## Where two straight flight segments meet

**Student:** In a Monte Carlo computation of an implanted profile, each ion path is stored as straight segments. Why should I not put the corner exactly abreast of the struck atom?

**Lecturer:** The corner must lie on both the incoming and the outgoing asymptote of the projectile, and two lines that are not parallel have one common point. We compute that point from these premises.

- The collision is classical, nonrelativistic and elastic, between two free atoms. The projectile has mass $M_1$, speed $v_0$ and energy $E_0$. The target has mass $M_2=AM_1$ and is initially at rest at the origin.
- The potential $V(r)$ is smooth, positive and strictly decreasing. It diverges as $r\to0$, and $\int^\infty V\,dr$ converges.
- The projectile comes in along $+x$ on the line $y=p$, with $p>0$.

The distance $x_1$ is counted backwards from the abreast point $(0,p)$, so the crossing has coordinates $(-x_1,p)$.

**Student:** Both atoms move during the collision. How do you get one problem out of two?

**Lecturer:** Let $\mathbf r=\mathbf r_1-\mathbf r_2$ be the relative position and $\mathbf R$ the centre of mass. Then
$$\mathbf r_1=\mathbf R+\frac{A}{1+A}\,\mathbf r .$$
No external force acts, so $\mathbf R$ moves uniformly with velocity $v_0\hat{\mathbf x}/(1+A)$. The vector $\mathbf r$ moves like one particle of reduced mass $\mu=M_1A/(1+A)$ in the potential $V$, with energy
$$E_c=\tfrac12\mu v_0^2=\frac{A}{1+A}E_0 .$$
Conservation of energy and angular momentum gives
$$\dot r^2=v_0^2F(r),\qquad F(r)=1-\frac{V(r)}{E_c}-\frac{p^2}{r^2}.$$
$F$ increases with $r$, from $-\infty$ to 1, so it has a single zero $r_0$. This is the distance of closest approach. Since $V(r_0)>0$, we have $r_0>p$.

**Student:** You speak of asymptotes. Does the relative path really approach a straight line, position included?

**Lecturer:** Yes, because $V$ is integrable. At large $r$ we have $|\dot r|>v_0/2$, so the velocity change still to come is at most
$$\frac1\mu\int_r^\infty\frac{|V'|}{|\dot r|}\,dr'\le\frac{2V(r)}{\mu v_0}.$$
The time integral of this bound converges, so the position approaches a straight line. Moreover, $\tfrac r2V(r)\le\int_{r/2}^rV\,dr'\to0$. Hence the angular momentum of the path equals that of its asymptote. The same holds on the incoming side by time reversal.

### The relative path after the collision

**Student:** Then tell me where the outgoing line of $\mathbf r$ lies.

**Lecturer:** Let $\theta$ be the angle through which the relative velocity turns, and define
$$\mathbf n=(\cos\theta,\sin\theta),\qquad \mathbf n_\perp=(-\sin\theta,\cos\theta).$$
The final relative velocity is $v_0\mathbf n$ by energy conservation. The initial value of $xv_y-yv_x$ is $-pv_0$. A final position $\sigma\mathbf n+c\,\mathbf n_\perp$ gives $-cv_0$, so $c=p$.

**Student:** Could $\theta$ vanish, so that the two lines never cross?

**Lecturer:** No. The force on $\mathbf r$ has the component $-V'(r)\,y/r$ along $y$, which is positive while $y>0$. The path starts at $y=p$ with $v_y=0$, so $v_y$ grows and $y$ stays positive. The final $v_y$ is therefore positive, which means $\sin\theta>0$ and $0<\theta<\pi$.

To find $\theta$, note that the polar angle of $\mathbf r$ changes at the rate $pv_0/r^2$ in magnitude. Its total sweep is $\pi-\theta$, and the inward and outward halves are equal:
$$\theta=\pi-2p\int_{r_0}^{\infty}\frac{dr}{r^2\sqrt{F(r)}} .$$

### The time integral

**Student:** An angle and an impact parameter fix the outgoing relative line. Why do you need a time at all?

**Lecturer:** Because we need the projectile's line in the laboratory. There we add the moving centre of mass to $\mathbf r$, and the sum depends on when $\mathbf r$ is where. Choose $t=0$ so that the incoming asymptote is $\mathbf r\to(v_0t,p)$. Let closest approach occur at $t_m$. On the way in,
$$v_0(t_m-t)=\int_{r_0}^{r}\frac{dr'}{\sqrt{F(r')}},\qquad \sqrt{r^2-p^2}+v_0t\to0 .$$
Adding $v_0t$ to the first relation and using the second gives
$$v_0t_m=\lim_{r\to\infty}\left[\int_{r_0}^{r}\frac{dr'}{\sqrt{F(r')}}-\sqrt{r^2-p^2}\right].$$

**Student:** Both terms in that bracket diverge.

**Lecturer:** Their difference converges. For free motion,
$$\sqrt{r^2-p^2}=\sqrt{r_0^2-p^2}+\int_{r_0}^{r}\frac{dr'}{\sqrt{1-p^2/r'^2}} .$$
Insert this and define the length
$$\tau=\sqrt{r_0^2-p^2}-\int_{r_0}^{\infty}\left[\frac1{\sqrt{F(r)}}-\frac1{\sqrt{G(r)}}\right]dr,\qquad G(r)=1-\frac{p^2}{r^2}.$$
Then $v_0t_m=-\tau$. Since $G-F=V/E_c$, the bracket can be rewritten as
$$\frac1{\sqrt F}-\frac1{\sqrt G}=\frac{V/E_c}{\sqrt F\sqrt G\,(\sqrt F+\sqrt G)} .$$
At large $r$ this tends to $V/(2E_c)$, which is integrable. At $r_0$ the slope $F'(r_0)$ is positive, so the singularity is an inverse square root and is integrable too.

**Student:** So the outgoing motion is ahead of schedule by $\tau$?

**Lecturer:** By $2\tau$. The outgoing half takes the same time as the incoming half. Write the outgoing position along $\mathbf n$ as $\sigma=v_0(t-t_d)$. Now $\sqrt{r^2-p^2}-\sigma\to0$, while $v_0(t-t_m)$ is the integral of $1/\sqrt F$. Hence
$$v_0(t_m-t_d)=\lim_{r\to\infty}\left[\sqrt{r^2-p^2}-\int_{r_0}^{r}\frac{dr'}{\sqrt{F(r')}}\right]=\tau .$$
It follows that $v_0t_d=-2\tau$. With $s=v_0t$, the outgoing asymptote is
$$\mathbf r\to(s+2\tau)\,\mathbf n+p\,\mathbf n_\perp .$$

### Back to the laboratory

**Student:** Now put the centre of mass back.

**Lecturer:** Before the collision the target sits at the origin, so $\mathbf R=(s,p)/(1+A)$. Uniform motion keeps this expression valid afterwards. The projectile's outgoing asymptote is therefore
$$x=\frac{s+A\left[(s+2\tau)\cos\theta-p\sin\theta\right]}{1+A},$$
$$y=\frac{p+A\left[(s+2\tau)\sin\theta+p\cos\theta\right]}{1+A}.$$
The incoming asymptote is the line $y=p$. Setting the second expression equal to $p$ and cancelling the factor $A$ gives
$$(s+2\tau)\sin\theta=p(1-\cos\theta),\qquad s+2\tau=p\tan\frac\theta2 .$$

**Student:** At that value of $s$, the point on the incoming asymptote is somewhere else. Have you equated positions at different times?

**Lecturer:** We intersect lines, not moving points. The parameter $s$ labels a point on the outgoing line, and that point need only lie somewhere on $y=p$. Substitute $s$ into $x$ and use
$$\tan\frac\theta2\cos\theta-\sin\theta=\tan\frac\theta2\left(\cos\theta-2\cos^2\frac\theta2\right)=-\tan\frac\theta2 .$$
The result is
$$x=\frac{p\tan(\theta/2)-2\tau-Ap\tan(\theta/2)}{1+A}.$$
With $x=-x_1$,
$$\boxed{x_1=\frac{2\tau+(A-1)\,p\tan(\theta/2)}{1+A}}$$
A positive $x_1$ puts the corner before the abreast point.

**Student:** I want a case where I can see the corner without your integral.

**Lecturer:** Take hard spheres that touch at separation $d>p$, and treat them directly. The projectile flies straight until contact, turns instantly and flies straight again. The corner is the contact position, so $x_1=\sqrt{d^2-p^2}$.

Now use the formula. Outside contact $V=0$, the integral vanishes and $\tau=\sqrt{d^2-p^2}$. Reflection about the line of centres gives $p=d\cos(\theta/2)$, so $p\tan(\theta/2)=d\sin(\theta/2)=\tau$. The formula yields $[2\tau+(A-1)\tau]/(1+A)=\tau$ for every $A$, as required. With $\tau$ in place of $2\tau$, this agreement would be lost.

### A silicon self-recoil

**Student:** Give me numbers for silicon hitting silicon at 200 eV.

**Lecturer:** Equal masses give $A=1$, so $E_c$ = 100 eV and $x_1=\tau$. As a model interaction take
$$V(r)=\frac{Z^2e^2}{4\pi\varepsilon_0r}\,e^{-r/a},$$
with $Z$ = 14 and an assumed screening length $a$ = 0.25 Å. It satisfies the premises. The impact parameter is chosen as $p$ = 0.5 Å. The zero of $F$ lies at $r_0$ = 0.936 Å.

**Student:** Your integrand blows up at $r_0$ and the range is infinite. How do you integrate it?

**Lecturer:** Substitute $r=r_0/(1-w^2)$, with $0<w<1$. Put $q=p/r_0$ and $k=r_0/a$. Since $V(r_0)/E_c=1-q^2$, the potential becomes
$$\frac V{E_c}=u(w)=(1-q^2)(1-w^2)\,e^{-kw^2/(1-w^2)},$$
and the two radicands become
$$G=1-q^2(1-w^2)^2,$$
$$F=(1-q^2)\left[1-(1-w^2)e^{-kw^2/(1-w^2)}\right]+q^2w^2(2-w^2).$$
With $dr=2r_0w\,dw/(1-w^2)^2$ the integrals are
$$\theta=\pi-4q\int_0^1\frac{w\,dw}{\sqrt F},$$
$$\tau=\sqrt{r_0^2-p^2}-r_0\int_0^1\frac{2w\,u\,dw}{(1-w^2)^2\sqrt F\sqrt G\,(\sqrt F+\sqrt G)} .$$
Near $w=0$, $F$ is proportional to $w^2$, so both integrands stay finite there. Near $w=1$ the exponential suppresses the second one.

| Quantity | Value |
|---|---|
| $\theta$ | 99.4 degrees |
| $\sqrt{r_0^2-p^2}$ | 0.791 Å |
| integral subtracted in $\tau$ | 0.283 Å |
| $x_1=\tau$ | 0.508 Å |

**Student:** Can you recover the corner from actual atom positions, without $\tau$?

**Lecturer:** Start and stop at separation $r_b$ = 20 $r_0$, where $V/E_c$ = 4.7 × 10⁻³³. Define
$$\ell=\int_{r_0}^{r_b}\frac{dr}{\sqrt F},\qquad \varphi=p\int_{r_0}^{r_b}\frac{dr}{r^2\sqrt F}.$$
During the encounter the centre of mass advances by $2\ell/(1+A)$, and $\mathbf r$ ends at the polar angle $\alpha=\pi-\arcsin(p/r_b)-2\varphi$. The projectile is then at
$$X=\frac{-\sqrt{r_b^2-p^2}+2\ell+Ar_b\cos\alpha}{1+A},\qquad Y=\frac{p+Ar_b\sin\alpha}{1+A}.$$
Its velocity is along $(1+A\cos\theta,\;A\sin\theta)$. Drawing the line back to $y=p$ gives
$$x_1=-X+(Y-p)\frac{1+A\cos\theta}{A\sin\theta},$$
which evaluates to 0.508 Å, in agreement with the table.

**Student:** And if I had kept my corner abreast of the target?

**Lecturer:** The laboratory deflection $\psi$ obeys $\tan\psi=A\sin\theta/(1+A\cos\theta)$, which for $A=1$ gives $\psi=\theta/2$, here 49.7 degrees. Your outgoing line would be parallel to the correct one but start a distance $x_1$ further along $x$. The perpendicular offset is $x_1\sin\psi$ = 0.388 Å for this model collision.

Moving the corner from the abreast point back to the crossing of the asymptotes shifts the whole outgoing segment, as the two stored paths in the figure show for silicon on silicon at $E_0$ = 200 eV, $p$ = 0.5 Å and $a$ = 0.25 Å. They share the incoming line, then run parallel, with the abreast corner displaced by 0.508 Å along $x$.

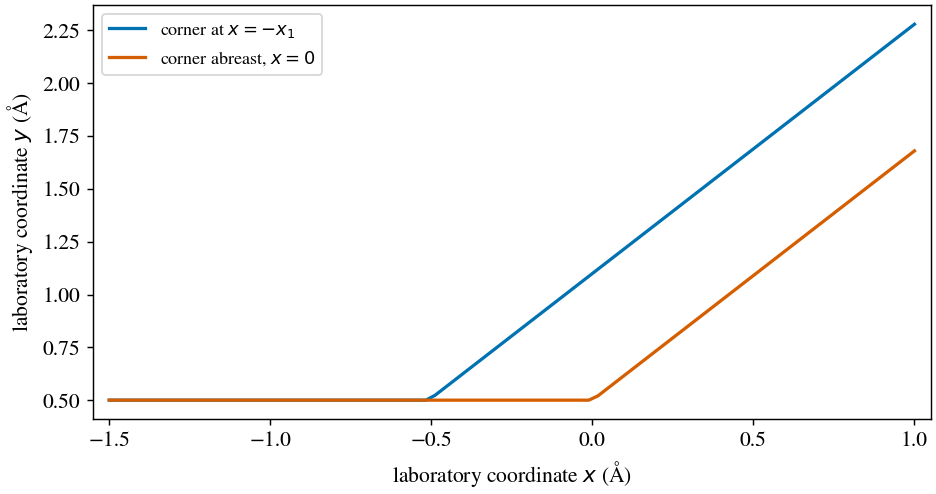

